Appendix: Steady-state solute spike ahead of a planar regrowth front, from a two-station model

1. Premises and statement

A planar solid–liquid front advances at constant velocity V into a melt that contains a dilute solute. The melt is unstirred and deep, and far from the front its solute concentration is C₀. The solute diffuses in the liquid with a constant coefficient D and does not diffuse in the solid. Solid and liquid have the same atomic density, so a volume of liquid freezes into an equal volume of solid. Concentrations are numbers of solute atoms per volume.

At the front the solid takes up solute at the concentration C_S = k C_F, where C_F is the concentration in the liquid that touches the front. The partition coefficient k is the value that belongs to the actual velocity V, with 0 < k < 1. Solute trapping enters the problem through this number.

The coordinate z is the distance from the front into the liquid, measured in the frame that moves with the front. The statement to be shown is

C(z) = C₀ [1 + ((1 − k)/k) exp(−Vz/D)].   (1)

It gives C(0) = C₀/k for the liquid at the front, and therefore C_S = C₀ for the growing solid. Two stations in the liquid suffice to derive it: one at the front, which fixes the height of the spike, and one at a distance a, which fixes its decay.

2. Exchange between two stations

In the moving frame the liquid drifts toward the front at speed V. Let J be the solute flux toward the front, counted positive in the direction of decreasing z. Drift and diffusion give

J = V C + D dC/dz.   (2)

Conservation of solute reads ∂C/∂t = ∂J/∂z, so in a steady state J has the same value at every z. Equation (2) with constant J is a linear first-order equation, and its solutions are

C(z) = A + B exp(−Vz/D), with J = V A.   (3)

Place station F at z = 0 and station M at z = a, with concentrations C_F and C_M. The constants A and B in (3) are linear in C_F and C_M, so the flux has the form

J = f C_M − b C_F,   (4)

where f and b are speeds that depend on V, D and a. Two particular states fix them.

First, a uniform liquid has B = 0 and carries J = VC. This requires f − b = V.

Second, a liquid with A = 0 carries no net flux, because drift and diffusion cancel at every point. Its concentrations obey C_M = q C_F, with

q = exp(−P), P = Va/D.

This requires f q = b. The two conditions together give

f = V/(1 − q), b = V q/(1 − q).   (5)

Each state in (3) is a sum of these two particular states. The exchange law (4) with the speeds (5) therefore reproduces the flux of every steady state between the stations, whatever the spacing a.

3. The two balances and their solution

Station F receives the flux J from station M and loses solute to the solid at the rate V C_S = V k C_F per area. Its steady balance is

f C_M − b C_F = V k C_F.   (6)

Station M passes the flux J on to station F and is fed from the deep melt. The feed follows from (2). Far from the front C tends to C₀, so dC/dz = (J − VC)/D tends to the constant (J − VC₀)/D. A nonzero constant slope would prevent C from settling at C₀, so the slope tends to zero and the feed is J = V C₀. The steady balance of station M is

V C₀ = f C_M − b C_F.   (7)

Equations (6) and (7) are two linear equations for two unknowns. Their right and left sides share the exchange term, and eliminating it gives V k C_F = V C₀, or

C_F = C₀/k, C_S = C₀.   (8)

The speeds f and b have dropped out. The height of the spike thus follows from the equality of feed and uptake, with no reference to D or to the spacing.

Equation (6) then gives the second concentration:

C_M = (b + kV) C_F/f = [q + k(1 − q)] C₀/k = C₀ [1 + ((1 − k)/k) q].   (9)

The determinant of the two balances is V k f, which is positive. The solution is therefore unique.

4. Comparison with the general statement

Equation (1) evaluated at z = 0 gives C₀/k, which is (8). Evaluated at z = a it gives C₀[1 + ((1 − k)/k) exp(−Va/D)], which is (9). The model and the general statement agree at both stations, with no condition on how small a is.

The spacing was left free, so station M can be moved to any depth z. The value it finds there is (9) with a replaced by z, and this is (1). The two-station model with a movable second station contains the whole profile.

Direct substitution confirms the result. With (1), the diffusive part of the flux is

D dC/dz = −V C₀ ((1 − k)/k) exp(−Vz/D),

and adding V C leaves J = V C₀ at every z. At the front, the solute rejected per area and time is V(C_F − C_S) = V(1 − k)C₀/k. The diffusive flux away from the front, −D dC/dz at z = 0, has the same value.

Stations can also be inserted between F and M. A chain at z = 0, a, 2a, 3a has the exchange law (4) between neighbours, uptake V k C_F at the front and feed V C₀ at the far end. Each link carries the same flux V C₀, so each link obeys

f C_(n+1) − b C_n = V C₀.

Subtracting the uniform solution C_n = C₀ leaves C_(n+1) − C₀ = q (C_n − C₀). The excess is a geometric sequence,

C_n = C₀ [1 + ((1 − k)/k) qⁿ],

which is (1) at z = na. Further stations add points on the curve and leave the existing points unchanged.

5. Numbers for a model melt of Ga in Ge

Consider a model of laser-melted Ge that contains Ga at C₀ = 10¹⁹ cm⁻³ and regrows at V = 0.5 m/s. The liquid diffusion coefficient is assumed to be D = 10⁻⁸ m²/s, and the partition coefficient at this velocity is assumed to be k = 0.2. The values below are those of the model with these two assumed parameters.

The decay length is D/V = 20 nm. With the second station at a = 10 nm, the spacing measured in decay lengths is P = 0.500, and q = 0.607. The exchange speeds are f = 1.27 m/s and b = 0.771 m/s; their difference is V.

Solving the balances (6) and (7) with these speeds, and evaluating (1) separately, gives:

At the front, z = 0
  two-station model: C_F = 5.00 × 10¹⁹ cm⁻³
  general statement: C(0) = 5.00 × 10¹⁹ cm⁻³

At the second station, z = 10 nm
  two-station model: C_M = 3.43 × 10¹⁹ cm⁻³
  general statement: C(a) = 3.43 × 10¹⁹ cm⁻³

In the grown solid
  two-station model: C_S = k C_F = 1.00 × 10¹⁹ cm⁻³

Two further stations at z = 20 nm and z = 30 nm read 2.47 × 10¹⁹ cm⁻³ and 1.89 × 10¹⁹ cm⁻³.

Stronger trapping is represented by a larger k at the same velocity. With an assumed k = 0.4 in place of 0.2, the liquid at the front holds 2.50 × 10¹⁹ cm⁻³, while the solid still grows at C₀. In the steady state the solid concentration is therefore independent of k, and the partition coefficient shows itself in the liquid.

The distance z from the front is the horizontal axis of the figure, which shows the profile (1) for k = 0.2 and k = 0.4 at fixed V = 0.5 m/s, D = 10⁻⁸ m²/s and C₀ = 10¹⁹ cm⁻³. The larger k lowers the spike, but both profiles approach C₀ with the same decay length. The four stations computed for k = 0.2 lie on their curve.

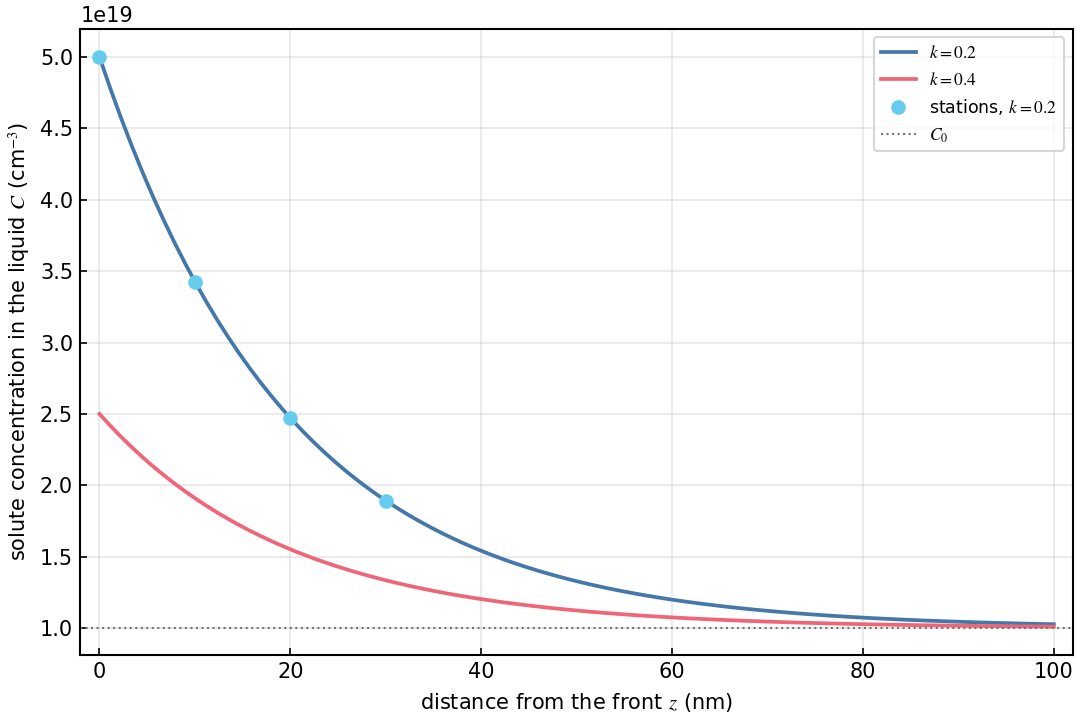

6. How the steady state is reached

The two stations become a model in time when each is assigned a liquid layer of thickness a and the exchange law (4) is kept at every instant:

a dC_F/dt = f C_M − (b + kV) C_F,
a dC_M/dt = V C₀ + b C_F − f C_M.

Start from a uniform melt, C_F = C_M = C₀. The first solid then has the concentration k C₀, and the front station gains solute at the initial rate dC_F/dt = (1 − k)V C₀/a. This gain is positive for k < 1. Rejected solute accumulates at the front and raises the uptake k C_F.

Deviations from the steady state are sums of two terms that vary as exp(−μt/a), where the speeds μ are the roots of

μ² − (f + b + kV) μ + k V f = 0.   (10)

The discriminant of (10) can be written as (f − b − kV)² + 4fb. It is positive, so both roots are real. Their sum and their product are positive, so both roots are positive. Every initial state of the two stations therefore decays to (8) and (9).

For the parameters of Section 5 the two decay times a/μ are 4.81 ns and 164 ns. During the longer one the front advances by 81.9 nm. These times belong to the two-layer model, since they depend on the thickness assigned to the stations.

A bound that does not depend on this assignment follows from the solute budget of the deep melt. The excess solute per area in the profile (1) is

E = ∫₀^∞ (C − C₀) dz = C₀ ((1 − k)/k) D/V.   (11)

Suppose that the melt was uniform at C₀ when growth began. The excess E in the liquid then equals the amount by which the grown solid falls short of C₀. A solid layer of thickness s can fall short by at most C₀ s, because its concentration cannot be negative. A front that carries the full excess has therefore grown through at least

s_min = ((1 − k)/k) D/V.   (12)

In the model melt s_min = 80 nm, and at constant velocity this growth takes 160 ns.

7. What the deep melt contributes

The feed V C₀ in (7) expresses that the melt is deep and unstirred. A different condition shows what this premise does. Let stirring hold the liquid at a fixed concentration C_R at the distance δ from the front, with no stirring closer to it. Station M is placed at a = δ, so that C_M = C_R is prescribed and (7) is dropped. Balance (6) alone then gives

C_F = C_R/[k + (1 − k) exp(−Vδ/D)],   (13)

C_S/C_R = k/[k + (1 − k) exp(−Vδ/D)].   (14)

For δ → 0 the ratio (14) tends to k: the spike has no room, and the solid takes up the fraction k of the stirred concentration. For δ → ∞ it tends to 1, and (13) tends to C_R/k. The deep-melt result (8) is recovered with C_R = C₀.

With δ = 10 nm the model melt gives C_S/C_R = 0.292. The solid reaches C_R to within a fraction ε when the right side of (14) is at least 1 − ε. Solving for the distance gives

δ ≥ (D/V) ln[(1 − k)(1 − ε)/(kε)].   (15)

For ε = 1 percent this requires δ of at least 120 nm, which is 5.98 decay lengths. The word "deep" thus acquires a measure: the undisturbed liquid must span the decay length multiplied by the logarithm in (15).

The two conditions at station M must be kept apart. A prescribed flux V C₀ gives C_S = C₀ at every spacing. A prescribed concentration gives C_S = C_R in the limit of large spacing.

8. Which part of the result depends on the exchange law

The speeds (5) can be replaced by those of a simple difference scheme. It takes the drift at the concentration of station M and the diffusion from the difference of the two stations:

J = V C_M + (D/a)(C_M − C_F).   (16)

This has the form (4) with f = V + D/a and b = D/a. Their difference is again V, but their ratio is b/f = 1/(1 + P) in place of exp(−P). The balances (6) and (7) now give

C_F = C₀/k, C_M = C₀ [1 + ((1 − k)/k)/(1 + P)].   (17)

The spike height and the solid concentration are unchanged, because they rest on feed and uptake alone. The concentration at the second station is higher than in (9), because exp(P) > 1 + P for P > 0. In the model melt it is 3.67 × 10¹⁹ cm⁻³, compared with 3.43 × 10¹⁹ cm⁻³ from (9).

Dividing a fixed distance z into N equal links of the scheme (16) reduces the excess by the factor

[1 + Vz/(ND)]^(−N),

which tends to exp(−Vz/D) as N → ∞. The difference scheme thus reaches the profile (1) in the limit of many stations, whereas the speeds (5) give it with two.

9. Result

Under the premises of Section 1, the steady profile ahead of the front is

C(z) = C₀ [1 + ((1 − k)/k) exp(−Vz/D)].

Its height C₀/k follows from the equality of the feed V C₀ and the uptake V k C_F. Its decay length D/V follows from the cancellation of drift and diffusion in the excess C − C₀, which carries no net flux. The two-station model contains both statements in the pair of balances (6) and (7), and it agrees with the continuous profile at each station for every spacing.